# Acid counts from discrete generators: Poisson versus fixed loading

**Question (20 marks).** A voxel of resist holds $N$ acid generators. During exposure each generator converts with probability $p$, independently of the others, and each converted generator gives one acid. Let $A$ be the number of acids. Show by two independent methods that the relative acid variance is

$$
\frac{\mathrm{Var}\,A}{\langle A\rangle^2}=\frac{1}{Gp}\quad\text{if } N \text{ is Poisson distributed with mean } G,
$$

$$
\frac{\mathrm{Var}\,A}{\langle A\rangle^2}=\frac{1-p}{Gp}\quad\text{if } N=G \text{ in every voxel}.
$$

State what each method assumes, and apply the result to generators bound to polymer chains.

**Conventions.** Angle brackets denote the mean over many voxels that receive the same nominal exposure. The probability obeys $0<p\le 1$ and is the same number for every generator and every voxel. In the Poisson case $G$ is any positive number; in the fixed case it is a positive integer. Acids are counted as generated, before diffusion, neutralisation or any catalytic reaction.

## (a) First derivation: splitting the fluctuation (6 marks)

**Step 1: a given number of generators.** Take a voxel with $N=n$. Let $X_i=1$ if generator $i$ converts and $X_i=0$ if it does not, so that $A=X_1+\dots+X_n$. Since $X_i^2=X_i$,

$$
\langle X_i\rangle=p,\qquad \mathrm{Var}\,X_i=p-p^2=p(1-p).
$$

Different conversions are independent, so their covariances vanish and the variances add:

$$
\langle A\rangle_n=np,\qquad \langle (A-np)^2\rangle_n=np(1-p).
$$

The subscript $n$ marks a mean at given $N=n$.

**Step 2: a fluctuating number of generators.** Let $N$ have mean $G$ and a finite variance. Averaging $\langle A\rangle_n=np$ over $n$ gives $\langle A\rangle=Gp$. Write the deviation from this mean as

$$
A-Gp=(A-pN)+p(N-G).
$$

The first bracket is the conversion noise and the second term is the loading noise. At given $N=n$ the factor $N-G$ is a constant, while $A-pN$ has mean zero by Step 1. The mean of their product is therefore zero for every $n$, and so is its average over $n$. Squaring and averaging leaves

$$
\mathrm{Var}\,A=\langle Np(1-p)\rangle+p^2\,\mathrm{Var}\,N
=Gp(1-p)+p^2\,\mathrm{Var}\,N .
$$

**Step 3: the two loadings.** For fixed loading $\mathrm{Var}\,N=0$, so

$$
\mathrm{Var}\,A=Gp(1-p),\qquad
\frac{\mathrm{Var}\,A}{\langle A\rangle^2}=\frac{Gp(1-p)}{G^2p^2}=\frac{1-p}{Gp}.
$$

For Poisson loading the variance of $N$ follows from

$$
\langle N(N-1)\rangle=\sum_{n=2}^{\infty}n(n-1)\,\frac{e^{-G}G^n}{n!}
=G^2\sum_{n=2}^{\infty}\frac{e^{-G}G^{n-2}}{(n-2)!}=G^2,
$$

which gives $\mathrm{Var}\,N=G^2+G-G^2=G$. Then

$$
\mathrm{Var}\,A=Gp(1-p)+Gp^2=Gp,\qquad
\frac{\mathrm{Var}\,A}{\langle A\rangle^2}=\frac{1}{Gp}.
$$

The two relative variances differ by

$$
\frac{1}{Gp}-\frac{1-p}{Gp}=\frac1G ,
$$

which is the relative variance of the Poisson generator number itself. Fixed loading removes this term and leaves the conversion noise.

## (b) Second derivation: generating functions (6 marks)

**Step 1: definition.** Let $P_a$ be the probability of finding $a$ acids, and define

$$
f(z)=\langle z^A\rangle=\sum_{a=0}^{\infty}P_a z^a .
$$

Differentiating at $z=1$ gives $f'(1)=\langle A\rangle$ and $f''(1)=\langle A(A-1)\rangle$. Hence

$$
\mathrm{Var}\,A=f''(1)+f'(1)-[f'(1)]^2 .
$$

One generator gives no acid with probability $1-p$ and one acid with probability $p$. Its generating function is

$$
q(z)=1-p+pz=1-p(1-z).
$$

**Step 2: fixed loading.** The generating function of a sum of independent counts is the product of their generating functions. For exactly $G$ generators,

$$
f_{\rm fix}(z)=[1-p(1-z)]^G,
$$

$$
f_{\rm fix}'(1)=Gp,\qquad f_{\rm fix}''(1)=G(G-1)p^2 .
$$

The variance is

$$
\mathrm{Var}\,A=G(G-1)p^2+Gp-G^2p^2=Gp(1-p),
$$

and division by $(Gp)^2$ gives $(1-p)/(Gp)$.

**Step 3: Poisson loading.** A voxel with $n$ generators contributes $q(z)^n$, weighted by the Poisson probability of $n$:

$$
f_{\rm Poi}(z)=\sum_{n=0}^{\infty}\frac{e^{-G}G^n}{n!}\,q(z)^n
=e^{G[q(z)-1]}=e^{-Gp(1-z)} .
$$

The exponential series converges for every $z$, so it may be differentiated at $z=1$:

$$
f_{\rm Poi}'(1)=Gp,\qquad f_{\rm Poi}''(1)=(Gp)^2 .
$$

The variance is $(Gp)^2+Gp-(Gp)^2=Gp$, and division by $(Gp)^2$ gives $1/(Gp)$.

**Step 4: the full distributions.** The coefficients of $z^a$ give

$$
P_a^{\rm fix}=\binom{G}{a}p^a(1-p)^{G-a},\qquad
P_a^{\rm Poi}=\frac{e^{-Gp}(Gp)^a}{a!}.
$$

Fixed loading yields a binomial acid count, and Poisson loading yields a Poisson acid count of mean $Gp$. The probabilities of an acid-free voxel are $(1-p)^G$ and $e^{-Gp}$. Since $1-p<e^{-p}$ for $0<p\le1$, the fixed loading has the smaller one.

## (c) What each route assumes (4 marks)

| Premise | Splitting the fluctuation | Generating functions |
|---|---|---|
| Conversion probability | same $p$ for every generator and every $n$ | same $p$ for every generator and every $n$ |
| Relation between conversions | zero covariance of each pair at given $n$ | mutual independence at given $n$ |
| Fluctuating loading | mean $G$ and variance $G$ | complete Poisson distribution of mean $G$ |
| Outcome | mean and variance of $A$ | complete distribution of $A$ |

The first route has the weaker premises. It uses the Poisson law to obtain $\mathrm{Var}\,N=G$, so its result holds for any loading whose variance equals its mean. The second route needs the stronger premises because it multiplies generating functions and sums over the full Poisson law.

Both routes take $p$ as a fixed number. To see what this premise does, let all generators of a voxel share a conversion probability that varies from voxel to voxel with mean $p$ and variance $v$. At a given value of the shared probability the conversions are independent. Each $X_i$ still has variance $p(1-p)$, but two different conversions now have $\langle X_iX_j\rangle=p^2+v$, hence covariance $v$. With $G(G-1)$ ordered pairs, fixed loading gives

$$
\mathrm{Var}\,A=Gp(1-p)+G(G-1)v,
$$

$$
\frac{\mathrm{Var}\,A}{\langle A\rangle^2}=\frac{1-p}{Gp}+\left(1-\frac1G\right)\frac{v}{p^2}.
$$

The stated result is recovered for $v=0$. A dose that fluctuates in common for the whole voxel therefore has to be added as a separate noise source.

## (d) Generators bound to polymer chains (4 marks)

**General loading.** Define $\phi=\mathrm{Var}\,N/G$. Dividing the variance from part (a), Step 2, by $(Gp)^2$ gives

$$
\frac{\mathrm{Var}\,A}{\langle A\rangle^2}=\frac{1-p+\phi p}{Gp}.
$$

Poisson loading has $\phi=1$ and fixed loading has $\phi=0$.

**Model.** Each chain carries $g$ generators on average, and the voxel holds $M$ chains, each lying wholly inside it, so $G=gM$. The assumed parameters are $g=$ 10, $M=$ 4 and $p=$ 0.3. They give $G=$ 40 generators and a mean of 12 acids.

1. **Exactly $g$ per chain, exactly $M$ chains.** Then $N=gM$ in every voxel and $\phi=0$.

2. **Nearly fixed number per chain, exactly $M$ chains.** Let a chain carry $g-1$ or $g+1$ generators with probability $w$ each, and $g$ otherwise, independently of the other chains. Its generator number has variance $2w$, so $\mathrm{Var}\,N=2wM$ and $\phi=2w/g$. The assumed value is $w=$ 0.1.

3. **Exactly $g$ per chain, Poisson number of chains.** Let the chain number $K$ be Poisson distributed with mean $M$. Then $N=gK$, $\mathrm{Var}\,N=g^2M=gG$ and $\phi=g$.

For comparison, unattached generators placed independently with a Poisson number of mean $G$ have $\phi=1$. The results for the model are:

| Loading | $\phi$ | Relative variance | Relative standard deviation |
|---|---|---|---|
| Fixed per chain, fixed chain number | 0 | 0.0583 | 0.242 |
| Nearly fixed per chain, fixed chain number | 0.0200 | 0.0588 | 0.243 |
| Unattached, Poisson | 1 | 0.0833 | 0.289 |
| Fixed per chain, Poisson chain number | 10 | 0.308 | 0.555 |

**Reading the result.** At equal $G$ and $p$, fixed loading multiplies the relative standard deviation of Poisson loading by $\sqrt{1-p}$, here 0.837. The small spread in case 2 adds $\phi/G=2w/(gG)$ to the relative variance of fixed loading.

Case 3 shows that a fixed number per chain does not by itself fix the number per voxel. Its relative variance exceeds that of unattached generators by

$$
\frac{1-p+gp}{Gp}-\frac{1}{Gp}=\frac{g-1}{G},
$$

which is positive for $g>1$, because each extra chain brings $g$ generators at once. By the general formula, the value $(1-p)/(Gp)$ requires $\phi=0$, that is, a fixed total number of generators in the voxel. A fixed number per chain together with a fixed number of whole chains ensures this.

The plot below shows the relative standard deviation of the acid count against $p$ for three of the loadings, with $g=$ 10 and $M=$ 4 held fixed. The curves separate as $p$ grows and the conversion noise dies out. At $p=1$ only the loading noise is left, which is zero for fixed loading, $1/\sqrt{G}=$ 0.158 for unattached generators and $1/\sqrt{M}=$ 0.500 for a Poisson number of chains.

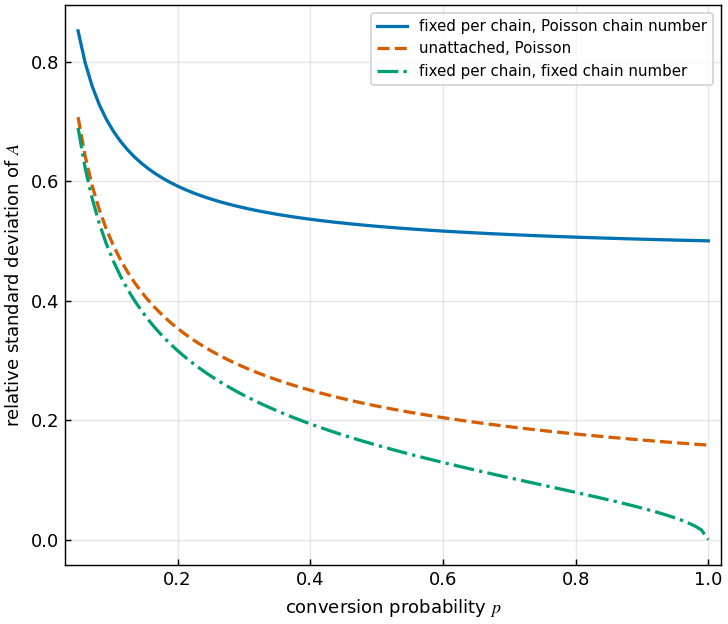

For a voxel that holds exactly one chain with exactly $g$ generators, the probability of finding no acid is $(1-p)^g=$ 0.0282. A voxel with a Poisson generator number of the same mean $g$ has $e^{-gp}=$ 0.0498.